# Pitch walking of silicon nitride spacer lines in the specular signal

## Problem

Identical, equally oriented silicon nitride spacer lines run along $y$. Their centre spacings alternate between $p+\delta$ and $p-\delta$, with mean spacing $p=$ 40 nm. The array is infinite, and its surroundings are uniform along $x$ and $y$.

**(a)** Show that the specular Mueller matrix is even in $\delta$ at every angle of incidence and azimuth. What follows for its first derivative at $\delta=0$?

**(b)** Treat the following model of the array.

- Each line is a circular cylinder of assumed radius $a=$ 10 nm and assumed relative permittivity $\varepsilon_l=$ 4.
- The substrate and a thick fill around the lines share the assumed relative permittivity $\varepsilon_m=$ 2.25. All media are lossless and non-magnetic.
- Light of vacuum wavelength $\lambda=$ 633 nm travels in the fill, meets the array at normal incidence and is polarised along $x$, across the lines. The reflectance $R$ refers to waves in the fill.
- Each line responds as an electric dipole, and the near field between lines is taken in the static limit.

Derive $R(\delta)$ and the coefficient $C$ in $R(\delta)=R(0)\,(1+C\delta^2+\dots)$. Evaluate $R(0)$ and $C$.

**(c)** The reflectance of a walked array exceeds that of an otherwise equal array with $\delta=0$ by 0.1 %. Find the pitch walking from the quadratic term. Can its sign be found?

## Solution

### (a) Evenness

Place the line centres at

$$x=2mp\quad\text{and}\quad x=2mp+p+\delta,\qquad m\in\mathbb Z .$$

A translation by $s=-(p+\delta)$ moves the second set to $2mp$ and the first set to $2(m-1)p+p-\delta$. These are the centres of the array with $-\delta$. The lines are identical and the surroundings are uniform along $x$, so the whole structure with $-\delta$ is the translated structure with $\delta$.

Let the incident wave have the in-plane wavevector $(k_x,k_y)$. The period is $2p$, so reflected order $n$ has the $x$ component $k_x+n\pi/p$. Translating the full solution by $s$ multiplies the incident wave by $e^{-ik_xs}$ and order $n$ by $e^{-i(k_x+n\pi/p)s}$. Relative to the incident wave, the Jones matrix of order $n$ therefore changes by

$$J_n\;\to\;e^{-in\pi s/p}J_n .$$

For the specular order, $n=0$ and the factor is 1. Hence

$$J_0(-\delta)=J_0(\delta).$$

The Mueller matrix $M$ is determined by $J_0$, so $M(-\delta)=M(\delta)$. No restriction was placed on $k_x$ or $k_y$, so this holds at every angle of incidence and azimuth.

If $M$ is differentiable at $\delta=0$, evenness gives $M'(0)=-M'(0)$, and therefore

$$\left.\frac{\partial M}{\partial\delta}\right|_{\delta=0}=0 .$$

For a twice differentiable $M$, the lowest power of $\delta$ that can appear in $M(\delta)-M(0)$ is the second.

### (b) Reflectance of the model

**One line.** In a uniform static field $E$, the potential outside a cylinder is $-E(r-\beta a^2/r)\cos\varphi$, and the field inside is $(1-\beta)E$. Continuity of the normal displacement requires $\varepsilon_m(1+\beta)=\varepsilon_l(1-\beta)$, so

$$\beta=\frac{\varepsilon_l-\varepsilon_m}{\varepsilon_l+\varepsilon_m}.$$

The dipole moment per length is $P=2\pi\varepsilon_0\varepsilon_m b\,E$, with

$$b=\beta a^2=\text{ }$$ 

28 nm².

**Field of the other lines.** A line dipole along $x$ produces, at distance $x$ along the array, the field $P/(2\pi\varepsilon_0\varepsilon_m x^2)$. At any line the other lines add $PS/(2\pi\varepsilon_0\varepsilon_m)$, where

$$S=\sum_{m\ne0}\frac{1}{(2mp)^2}+\sum_{m=-\infty}^{\infty}\frac{1}{(2mp+p+\delta)^2}.$$

With $\sum_m (m+u)^{-2}=\pi^2/\sin^2\pi u$ and $\sum_{m\ge1}m^{-2}=\pi^2/6$, this becomes

$$S(\delta)=\frac{\pi^2}{12p^2}+\frac{\pi^2}{4p^2\cos^2(\pi\delta/2p)} .$$

The sum is even in $\delta$, as part (a) requires. It is the same for both lines of a period, and $S(0)=\pi^2/(3p^2)$.

**Sheet response.** The static potential of the array is periodic in $x$, so its tangential field has zero period average away from the array plane. The specular field $E_s$ is therefore added separately:

$$P=2\pi\varepsilon_0\varepsilon_m b\left(E_s+\frac{PS}{2\pi\varepsilon_0\varepsilon_m}\right).$$

There is one line per mean spacing $p$. Writing the dipole moment per area as $P/p=\varepsilon_0\varepsilon_m\chi E_s$ gives the sheet susceptibility, which is a length:

$$\chi(\delta)=\frac{2\pi b}{p\,[1-bS(\delta)]}.$$

**Reflection.** Use the time factor $e^{-i\omega t}$ and $k=2\pi\sqrt{\varepsilon_m}/\lambda$. The wavelength in the fill, 422 nm, exceeds the period of 80 nm, so only the specular order propagates at normal incidence. The tangential electric field is continuous, $t=1+r$, and the sheet current makes the normal derivative of the field jump by $-k^2\chi t$:

$$ik(r-1)+ikt=-k^2\chi t .$$

With $X=k\chi$, these equations give

$$r=\frac{iX}{2-iX},\qquad R=\frac{X^2}{4+X^2}.$$

If $S_1=I_x-I_y$ defines the second Stokes parameter of the incident light, then $R=M_{11}+M_{12}$.

**Quadratic coefficient.** Since $1-R=4/(4+X^2)$,

$$\frac{d\ln R}{d\ln X}=2(1-R),\qquad \frac{d\ln X}{dS}=\frac{b}{1-bS}.$$

Expansion of the lattice sum gives

$$S(\delta)=S(0)+\frac{\pi^4\delta^2}{16p^4}+\dots$$

Multiplying the three factors yields

$$C=\frac{\pi^4 b\,[1-R(0)]}{8p^4\,[1-\pi^2b/(3p^2)]}.$$

**Numbers at $\delta=0$.**

| Quantity | Value |
|---|---|
| $bS(0)$ | 0.0576 |
| $\chi(0)$ | 4.67 nm |
| $k$ | 0.0149 nm⁻¹ |
| $X(0)$ | 0.0695 |
| $R(0)$ | 0.00121 |
| $C$ | 1.41 × 10⁻⁴ nm⁻² |

Here $C$ is positive: in this model, pitch walking of either sign raises the reflectance for light polarised across the lines.

### (c) Pitch walking from the reading

Let $\eta=R(\delta)/R(0)-1$ be the relative change. The quadratic term gives

$$|\delta|=\sqrt{\frac{\eta}{C}} .$$

With $\eta=$ 0.1 % and the value of $C$ above, $|\delta|=$ 2.66 nm. The two spacings are 42.7 nm and 37.3 nm.

**Check.** Inserting this $|\delta|$ into the full expressions for $S$, $\chi$ and $R$ gives a relative change of 0.1008 %, which exceeds the reading by 0.81 % of its value. The smaller spacing exceeds the cylinder diameter of 20 nm, so the lines do not overlap.

The sign cannot be found. By part (a), $+\delta$ and $-\delta$ give the same specular Mueller matrix, so a change of angle or azimuth does not separate them.

The relative change in reflectance, $R(\delta)/R(0)-1$, is plotted against $\delta$ for the full model and for the quadratic term alone, with $p=$ 40 nm, $a=$ 10 nm, $\lambda=$ 633 nm, $\varepsilon_l=$ 4 and $\varepsilon_m=$ 2.25 held fixed. Both curves are even in $\delta$, so the reading of 0.1 % meets each of them at two values of opposite sign. The quadratic term follows the full model closely at the reading and falls below it as $|\delta|$ grows.

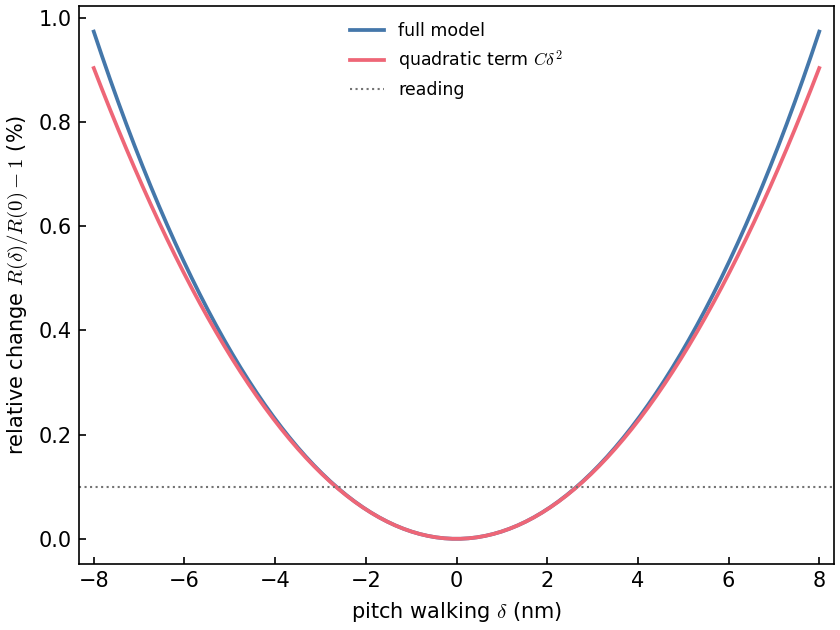

**Answer:** $M(-\delta)=M(\delta)$ and $M'(0)=0$. For the model, $C=$ 1.41 × 10⁻⁴ nm⁻² and $\delta=\pm$ 2.66 nm.